\section{Local error of the trapezoidal rule, and the step it permits}

\subsection{The result and its conventions}

Let the circuit equations be written as $x'=f(t,x)$, where the vector $x$ holds the capacitor voltages and the inductor currents. The trapezoidal rule takes the state $x_0$ at time $t_0$ to a state $x_1$ at $t_1=t_0+h$ by
\begin{equation}
x_1 = x_0+\frac h2\left[f(t_0,x_0)+f(t_1,x_1)\right].
\label{eq:rule}
\end{equation}
Let $x(t)$ be the true solution with $x(t_0)=x_0$. The \emph{local error} is the error of this one step, counted as true minus computed:
\begin{equation}
e = x(t_1)-x_1 .
\end{equation}
Two derivations below give
\begin{equation}
e=-\frac{h^3}{12}\,x'''(t_0)+O(h^4).
\label{eq:result}
\end{equation}
If $x'''(t_0)\neq 0$, a tolerance $\varepsilon$ on $\|e\|$ therefore permits, to leading order, the step
\begin{equation}
h_\varepsilon=\left(\frac{12\,\varepsilon}{\|x'''(t_0)\|}\right)^{1/3}.
\label{eq:step}
\end{equation}
The norm is Euclidean throughout. All components of $x$ must carry the same unit for it to make sense, which the scaling in the next section provides.

\subsection{The test circuit: an LC tank}

A lossless tank has an inductor $L$ in parallel with a capacitor $C$. With node voltage $v$ and inductor current $i$, it obeys
\begin{equation}
C v'=-i,\qquad L i'=v .
\end{equation}
Define $Z=\sqrt{L/C}$ and $\omega=1/\sqrt{LC}$, and take $x=(v,\,Zi)^{T}$, so that both components are voltages. Since $1/(ZC)=Z/L=\omega$, the equations become
\begin{equation}
x'=\omega J x,\qquad J=\begin{pmatrix}0&-1\\1&0\end{pmatrix},\qquad J^2=-I .
\label{eq:tank}
\end{equation}
Starting at a voltage crest, the solution is $x=V_0(\cos\omega t,\ \sin\omega t)^{T}$. It moves on a circle of radius $V_0$. Three derivatives give $x'''=\omega^3J^3x=-\omega^3Jx$, and $J$ preserves length, so
\begin{equation}
\|x'''\|=\omega^3V_0
\label{eq:third}
\end{equation}
at every instant. The tank rings at 5 GHz. Its amplitude is an assumed $V_0=$ 1 V. The inductance and capacitance enter the scaled equations through $\omega$ alone, so they need no separate values.

\subsection{Route A: integration by parts along the waveform}

This route first asks how badly the true waveform fails to satisfy the trapezoidal formula, and then converts that residual into the error of the computed state.

\paragraph{Step 1: define the residual.} Insert the true solution into the rule and call what is left over $\tau$:
\begin{equation}
\tau=x(t_1)-x(t_0)-\frac h2\left[x'(t_0)+x'(t_1)\right].
\label{eq:tau}
\end{equation}
Write $g(s)=x(t_0+s)$ for $0\le s\le h$.

\paragraph{Step 2: bring in the second derivative.} Integration by parts gives
\begin{equation}
\int_0^h\left(s-\frac h2\right)g''(s)\,ds
=\frac h2\left[g'(0)+g'(h)\right]-\left[g(h)-g(0)\right]=-\tau .
\end{equation}

\paragraph{Step 3: bring in the third derivative.} The function $s(s-h)/2$ has derivative $s-h/2$ and vanishes at both ends of the step. A second integration by parts therefore has no boundary term, and
\begin{equation}
\tau=-\frac12\int_0^h s(h-s)\,g'''(s)\,ds .
\label{eq:peano}
\end{equation}
No term has been dropped so far.

\paragraph{Step 4: evaluate and bound.} The weight $s(h-s)$ is nonnegative on the step, and its integral is $h^3/6$. If $M$ is the maximum of $\|x'''\|$ over the step, then
\begin{equation}
\|\tau\|\le\frac{h^3}{12}M .
\label{eq:bound}
\end{equation}
If $x$ has four continuous derivatives, $g'''(s)=x'''(t_0)+O(s)$, and the integral becomes
\begin{equation}
\tau=-\frac{h^3}{12}x'''(t_0)+O(h^4).
\label{eq:tauasym}
\end{equation}

\paragraph{Step 5: from residual to local error.} The rule is implicit: $f$ is evaluated at the computed $x_1$, whereas the residual contains $f$ at the true $x(t_1)$. Subtracting (\ref{eq:rule}) from (\ref{eq:tau}) gives
\begin{equation}
e=\tau+\frac h2\left[f(t_1,x(t_1))-f(t_1,x_1)\right].
\label{eq:implicit}
\end{equation}
Let $f$ have a Lipschitz constant $K$ in $x$, which means $\|f(t,a)-f(t,b)\|\le K\|a-b\|$, and let $hK<2$. Then $\|e\|\le\|\tau\|+\frac12hK\|e\|$, so that
\begin{equation}
\|e\|\le\frac{\|\tau\|}{1-hK/2},\qquad
\|e-\tau\|\le\frac{hK/2}{1-hK/2}\,\|\tau\| .
\label{eq:lip}
\end{equation}
Since $\tau$ is of order $h^3$, the difference $e-\tau$ is of order $h^4$. Equation (\ref{eq:tauasym}) then gives (\ref{eq:result}), and setting its leading magnitude equal to $\varepsilon$ gives (\ref{eq:step}).

\paragraph{A nonlinear example.} Take the dimensionless equation $x'=x^2$ with $x(0)=1$. Its solution is $1/(1-h)=1+h+h^2+h^3+\dots$, and $x'''(0)=6$. The rule gives a quadratic equation for $x_1$, whose root that tends to 1 as $h\to0$ is
\begin{equation}
x_1=\frac{1-\sqrt{1-2h-h^2}}{h}=1+h+h^2+\frac32h^3+\dots
\end{equation}
Thus $e=-h^3/2+O(h^4)$, which equals $-6h^3/12$ to leading order, with the sign that (\ref{eq:result}) predicts.

\subsection{Route B: comparing two propagators}

This route takes a linear circuit, writes the true step and the computed step as matrices acting on the same $x_0$, and subtracts them.

\paragraph{Step 1: the two matrices.} For $x'=Ax$ with a constant matrix $A$, the true step is $x(t_1)=e^{hA}x_0$. The rule reads $(I-\frac12hA)x_1=(I+\frac12hA)x_0$, so
\begin{equation}
x_1=Rx_0,\qquad R=\left(I-\frac{hA}2\right)^{-1}\left(I+\frac{hA}2\right).
\label{eq:cayley}
\end{equation}

\paragraph{Step 2: expand both.} For $\|hA\|<2$ the inverse is a convergent geometric series. Multiplying it out gives
\begin{align}
R&=I+hA+\frac{h^2A^2}{2}+\frac{h^3A^3}{4}+O(h^4),\\
e^{hA}&=I+hA+\frac{h^2A^2}{2}+\frac{h^3A^3}{6}+O(h^4).
\end{align}

\paragraph{Step 3: subtract.} The first three terms cancel, and $\frac16-\frac14=-\frac1{12}$. Because $x'''(t_0)=A^3x_0$,
\begin{equation}
e=\left(e^{hA}-R\right)x_0=-\frac{h^3}{12}A^3x_0+O(h^4)
=-\frac{h^3}{12}x'''(t_0)+O(h^4).
\end{equation}
This is (\ref{eq:result}) again, and (\ref{eq:step}) follows from it as before.

\paragraph{Step 4: sum the series for the tank.} For $A=\omega J$, let $\theta=\omega h$ be the phase advance of the true solution in one step. From $J^2=-I$,
\begin{equation}
e^{\theta J}=I\cos\theta+J\sin\theta,\qquad
R=\frac{(1-\theta^2/4)\,I+\theta J}{1+\theta^2/4}=I\cos\varphi+J\sin\varphi,
\end{equation}
with $\varphi=2\arctan(\theta/2)$. Both matrices are rotations. The computed state stays on the circle of radius $V_0$ but turns through $\varphi$ instead of $\theta$. Its phase lag per step is
\begin{equation}
\delta=\theta-2\arctan\frac\theta2=\int_0^\theta\frac{u^2}{4+u^2}\,du<\frac{\theta^3}{12},
\label{eq:lag}
\end{equation}
where the inequality comes from replacing the denominator by 4. The local error is the chord between two points of the circle separated by the angle $\delta$:
\begin{equation}
\|e\|=2V_0\left|\sin\frac\delta2\right|\le V_0\delta<\frac{V_0\theta^3}{12}=\frac{h^3\|x'''\|}{12}.
\label{eq:chord}
\end{equation}
For the lossless tank, the leading term is thus an upper bound at every $h>0$, and the step (\ref{eq:step}) keeps the local error below $\varepsilon$.

\subsection{Numbers for the tank}

With (\ref{eq:third}), the step rule becomes
\begin{equation}
\theta_\varepsilon=\omega h_\varepsilon=\left(\frac{12\,\varepsilon}{V_0}\right)^{1/3},
\qquad
N=\frac{2\pi}{\theta_\varepsilon},
\label{eq:tankstep}
\end{equation}
where $N$ is the number of steps per period. The last column of the table evaluates the chord formula (\ref{eq:chord}) at the step $h_\varepsilon$.

\begin{center}
\begin{tabular}{cccc}
$\varepsilon$ (mV) & $h_\varepsilon$ (ps) & $N$ & $\|e\|/\varepsilon$\\
\hline
1 & 7.29 & 27.4 & 0.9922\\
0.1 & 3.38 & 59.1 & 0.9983\\
0.01 & 1.57 & 127 & 0.9996
\end{tabular}
\end{center}

The cube root sets the cost: a tolerance tighter by a factor of 8 halves the step. In the rest of this page, $\varepsilon=$ 0.1 mV. Solving (\ref{eq:chord}) numerically for the step at which the error first reaches this tolerance gives 3.3845 ps, against 3.3825 ps from the rule.

The plot below shows the local error of one step against $h$, from the chord formula (\ref{eq:chord}) and from the leading term $h^3\|x'''\|/12$, for the tank at 5 GHz with $V_0=$ 1 V. The two curves nearly coincide at the marked step $h_\varepsilon$, where they meet the tolerance of 0.1 mV. At long steps they separate, and the leading term overestimates the error.

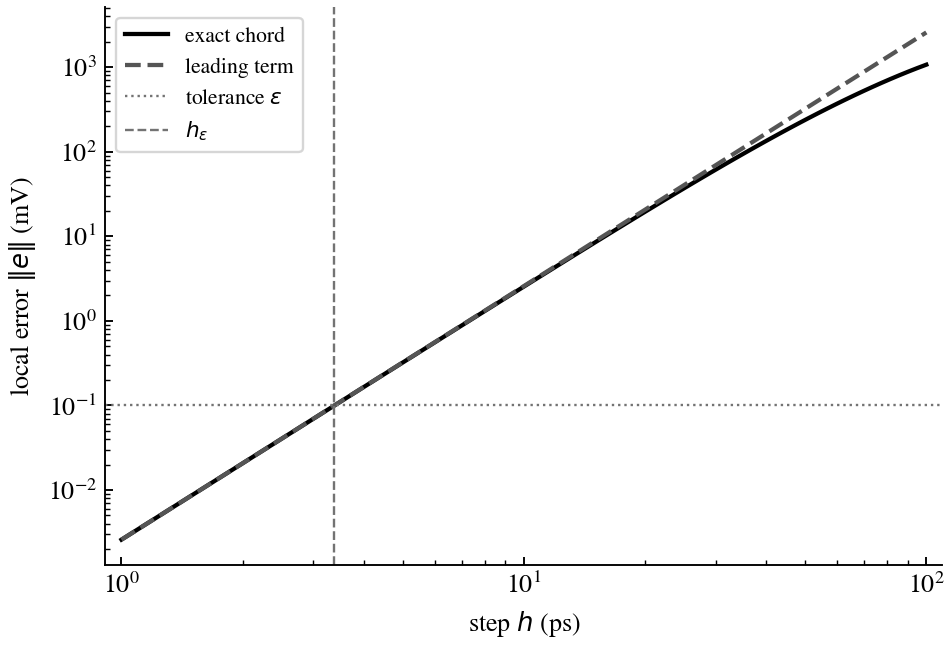

Route A can be applied to the same step. For the tank $K=\omega$ and $M=\omega^3V_0$, so (\ref{eq:bound}) and (\ref{eq:lip}) guarantee $\|e\|\le\varepsilon/(1-\theta_\varepsilon/2)$, which is 1.056 times the tolerance. Route B gives the tighter guarantee because it uses the rotation structure of the tank, which a Lipschitz constant does not contain.

\subsection{Three consequences for a simulation}

\paragraph{Use both states to choose the step.} The voltage alone has $v'''=\omega^3V_0\sin\omega t$, which vanishes at a crest. Put into (\ref{eq:step}), it would set no finite limit on the step there. The voltage error of a step that starts at the crest is nevertheless
\begin{equation}
V_0(\cos\theta-\cos\varphi)=-\frac{V_0\theta^4}{12}+O(\theta^6).
\end{equation}
The term of order $h^3$ is absent, and the next order takes over. The norm of the full vector $x'''$ is constant by (\ref{eq:third}), so it gives the same finite step at each point of the cycle.

\paragraph{A bound per step is not a bound per run.} Rotations in a plane add their angles. After $n$ equal steps the lag is $n\delta$, and the deviation from the true state is
\begin{equation}
\|x(t_n)-x_n\|=2V_0\left|\sin\frac{n\delta}2\right|.
\label{eq:global}
\end{equation}
After 500 steps of length $h_\varepsilon$ this is 49.9 mV, although each step met its tolerance of 0.1 mV. The same lag lowers the simulated ringing frequency by the fraction $\delta/\theta$, here by 4.70 MHz. Over a fixed time $T=nh$, equations (\ref{eq:lag}) and (\ref{eq:global}) bound the deviation by
\begin{equation}
nV_0\delta<\frac{T\omega^3V_0}{12}\,h^2,
\end{equation}
so a local error of order $h^3$ accumulates to a deviation bounded by a term of order $h^2$.

\paragraph{Estimating the third derivative from computed points.} A program can replace $x'''$ by the third difference of four equally spaced states, divided by $h^3$. For the tank, one difference multiplies a state by $R-I$. This matrix scales lengths by $2\sin(\varphi/2)=\theta/\sqrt{1+\theta^2/4}$. Three differences give
\begin{equation}
\frac{\|x_3-3x_2+3x_1-x_0\|}{h^3}=\frac{\omega^3V_0}{(1+\theta^2/4)^{3/2}} .
\end{equation}
The estimate is too low, so the step computed from it is too long, by the factor $\sqrt{1+\theta^2/4}$. A controller that reproduces its own step satisfies $\theta=\theta_\varepsilon\sqrt{1+\theta^2/4}$. For $\theta_\varepsilon<2$ the solution is
\begin{equation}
\theta_*=\frac{\theta_\varepsilon}{\sqrt{1-\theta_\varepsilon^2/4}} .
\end{equation}
At this step the local error is 1.003 times the tolerance. It lies above the tolerance, whereas the step from the true $x'''$ stays below it.

\subsection{What each route assumes}

\paragraph{Both routes.} The circuit is in the form $x'=f(t,x)$. The step starts from a point on the true solution, the implicit equation for $x_1$ is solved without error, and rounding is left out.

\paragraph{Route A.} The bound (\ref{eq:bound}) needs three continuous derivatives of $x$ on the step, and the remainder $O(h^4)$ needs four. The passage from $\tau$ to $e$ needs a Lipschitz constant $K$ that holds between the true and the computed end state and stays fixed as $h\to0$, together with $hK<2$. Linearity is not needed, and $f$ may contain time-dependent sources.

\paragraph{Route B.} The circuit is linear, with constant coefficients and no sources. The series needs $\|hA\|<2$. Smoothness is not a separate premise, because $e^{tA}x_0$ has derivatives of every order. The closed forms from Step 4 onward need the lossless tank (\ref{eq:tank}) in place of a general $A$. In return they hold for every $h>0$, since $I-\frac12\theta J$ has determinant $1+\theta^2/4$ and can be inverted at any step.